\section*{Comments on the diameter law for Ni--InGaAs growth along a nanowire}

\paragraph{The law and its symbols.}
A round InGaAs wire meets a nickel source at $x=0$. Nickel passes through the reacted segment, $0<x<L(t)$, and turns fresh InGaAs into Ni--InGaAs at the front $x=L$. The length obeys
\begin{equation}
L^2=\frac{2C}{N}\left(D_v+\frac{4\delta D_s}{d}\right)t .
\label{eq:law}
\end{equation}
Here $C$ is the concentration of mobile nickel at the source end, $N$ the nickel bound per unit reacted volume, and $d$ the diameter of the reacted segment. $D_v$ and $D_s$ are the volume and surface diffusivities, and $\delta$ is the thickness of the surface layer. All concentrations are numbers per volume, in the surface layer too.

\paragraph{At ``supply limits growth''.}
This phrase stands for four premises. The source holds the concentration at $C$. The front takes up nickel so fast that the mobile concentration there is zero. Nickel that arrives at the rim of the front spreads across it without a drop in concentration, so the front stays flat. The reacted segment has a constant diameter and rests relative to the source.

Since $N$ refers to reacted volume and $L$ to reacted length, no separate factor for the change of volume on reaction enters.

\paragraph{At ``two parallel paths''.}
Let $A$ be the area of the cross-section and $P$ its perimeter. By convention the volume path fills the whole of $A$, and the surface path adds a conducting area $\delta P$. Both paths have the same concentration $c(x)$ at the same $x$, so no net exchange between them is needed along the segment. The nickel current, in atoms per time, is
\begin{equation}
I=-\left(D_vA+D_s\delta P\right)\frac{dc}{dx}.
\label{eq:current}
\end{equation}

\paragraph{At ``the profile is linear''.}
The currents through two planes differ by the rate at which mobile nickel accumulates between them. The law drops this accumulation. Then $I$ is the same at every $x$, and the end values $C$ and $0$ give
\begin{equation}
c(x)=C\left(1-\frac{x}{L}\right),\qquad
I=\frac{C}{L}\left(D_vA+D_s\delta P\right).
\label{eq:profile}
\end{equation}
The mobile nickel held by this profile is $\tfrac12 CL(A+\delta P)$, while the bound nickel is $NAL$. Their ratio is
\begin{equation}
\frac{\text{mobile}}{\text{bound}}=\frac{C}{2N}\left(1+\frac{\delta P}{A}\right),
\label{eq:storage}
\end{equation}
and the premise behind the linear profile is that this ratio is much smaller than one.

\paragraph{Wrong attempt: the result of this comment is false.}
An advance $dL$ binds $NA\,dL$ nickel atoms, so
\begin{equation}
NA\frac{dL}{dt}=\frac{C}{L}\left(D_vA+D_s\delta P\right).
\label{eq:balance}
\end{equation}
Divide by $A$. For a round wire, put
\begin{equation}
\frac{P}{A}=\frac{2}{d}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Integration from $L=0$ at $t=0$ then gives
\begin{equation}
L_{\mathrm w}^2=\frac{2C}{N}\left(D_v+\frac{2\delta D_s}{d}\right)t
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The units are right, and the limit $D_s=0$ is right as well. Neither check can detect a wrong pure number in the surface term.

\paragraph{The symptom.}
Ask what perimeter the attempt has given the wire. With $A=\pi d^2/4$, Eq.~(\ref{eq:slip}) implies
\begin{equation}
P=\frac{2}{d}\,\frac{\pi d^2}{4}=\frac{\pi d}{2}\approx 1.57\,d .
\end{equation}
Mark the two ends of a diameter on the rim. They split the rim into two arcs, and each arc joins points a distance $d$ apart, so each is at least $d$ long. The perimeter must therefore be at least $2d$. The implied value is smaller, and no closed rim can have it.

\paragraph{The faulty line.}
It is Eq.~(\ref{eq:slip}). In terms of the radius $r$, the ratio is $2\pi r/(\pi r^2)=2/r$. The attempt kept the numerator 2 and wrote the diameter in place of the radius. The substitution $r=d/2$ turns $2/r$ into $4/d$. The balance (\ref{eq:balance}) is sound and can be kept.

\paragraph{The mended derivation.}
Build both quantities from the same diameter:
\begin{equation}
P=\int_0^{2\pi}\frac{d}{2}\,d\varphi=\pi d,\qquad
A=\int_0^{d/2}2\pi r\,dr=\frac{\pi d^2}{4},\qquad
\frac{P}{A}=\frac{4}{d}.
\label{eq:ratio}
\end{equation}
Equation~(\ref{eq:balance}), divided by $NA$, becomes
\begin{equation}
\frac{dL}{dt}=\frac{C}{NL}\left(D_v+\frac{4\delta D_s}{d}\right).
\label{eq:rate}
\end{equation}
Multiply by $L$ and integrate:
\begin{equation}
\int_0^L L'\,dL'=\frac{C}{N}\left(D_v+\frac{4\delta D_s}{d}\right)\int_0^t dt' .
\end{equation}
The left side is $L^2/2$, and Eq.~(\ref{eq:law}) follows.

\paragraph{At ``$L=0$ at $t=0$''.}
The rate (\ref{eq:rate}) grows without bound as $L\to0$, so this starting condition assumes that supply limits growth from the first moment. If supply takes over later, at length $L_1$ and time $t_1$, the same integration gives
\begin{equation}
L^2-L_1^2=\frac{2C}{N}\left(D_v+\frac{4\delta D_s}{d}\right)(t-t_1).
\end{equation}
The diameter enters the slope of $L^2$ against time in the same way.

\paragraph{The size of the error.}
Take a wire with $d=100$\,nm, held at 300\,$^{\circ}$C for 300\,s. The model parameters at this temperature are assumed: $C=0.4$\,nm$^{-3}$, $N=20$\,nm$^{-3}$, $\delta=0.5$\,nm, $D_v=5000$\,nm$^2$/s and $D_s/D_v=200$. The ratio (\ref{eq:storage}) is then 1.0\,\%.

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong, $2/d$ & mended, $4/d$\\
\hline
Surface term (nm$^2$/s) & 10000 & 20000\\
Length reached (nm) & 424 & 548\\
Time to reach the mended length (s) & 500 & 300\\
\hline
\end{tabular}
\end{center}

In this model the wrong law makes the segment 123\,nm too short, an error of 22.5\,\%. It leaves 19.4 million bound nickel atoms out of the account.

\paragraph{Why a factor of two does not halve the length.}
Let $y=4\delta D_s/(dD_v)$ be the ratio of surface current to volume current. Dividing Eq.~(\ref{eq:wrong}) by Eq.~(\ref{eq:law}) gives
\begin{equation}
\frac{L_{\mathrm w}}{L}=\sqrt{\frac{1+y/2}{1+y}} .
\label{eq:error}
\end{equation}
The slip halves the surface term alone, and the square root weakens the effect further. The ratio falls steadily from 1 at $y=0$ towards $1/\sqrt2$ at large $y$, so the length is at most 29.3\,\% too short. The model wire has $y=4.0$. Since $y$ is proportional to $1/d$ at fixed $\delta$, $D_s$ and $D_v$, the relative error grows as the wire gets thinner.

The gap between the mended and the wrong length is widest for the thinnest wires. Both lengths are plotted against $d$ after 300 s of growth, with $C$, $N$, $\delta$, $D_v$ and $D_s$ held at the values of the model wire. As $d$ grows, both curves fall towards the horizontal line, the length that the volume path alone would give.

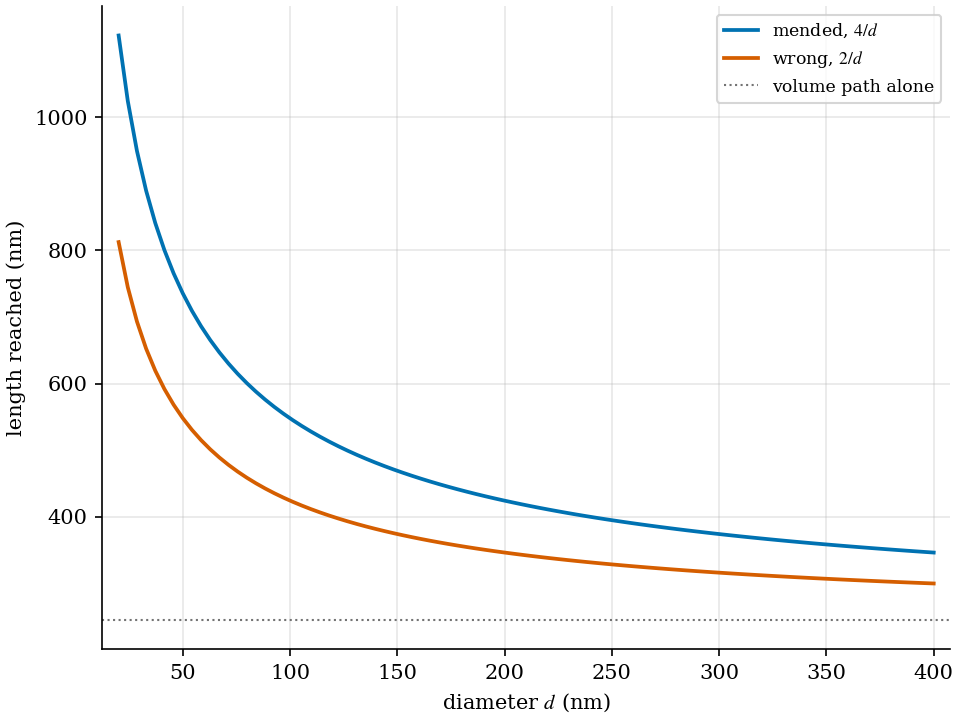

\paragraph{What a fit inherits.}
Plot $L^2/t$ against $1/d$ for wires with the same $C$, $N$, $\delta$ and diffusivities. By Eq.~(\ref{eq:law}) the intercept is $2CD_v/N$ and the slope is $8C\delta D_s/N$. The wrong law reads the slope as $4C\delta D_s/N$. It returns the right $D_v$ and twice the true $D_s$, while the straight line fits equally well. The quality of the fit therefore cannot reveal the slip, but the perimeter test can.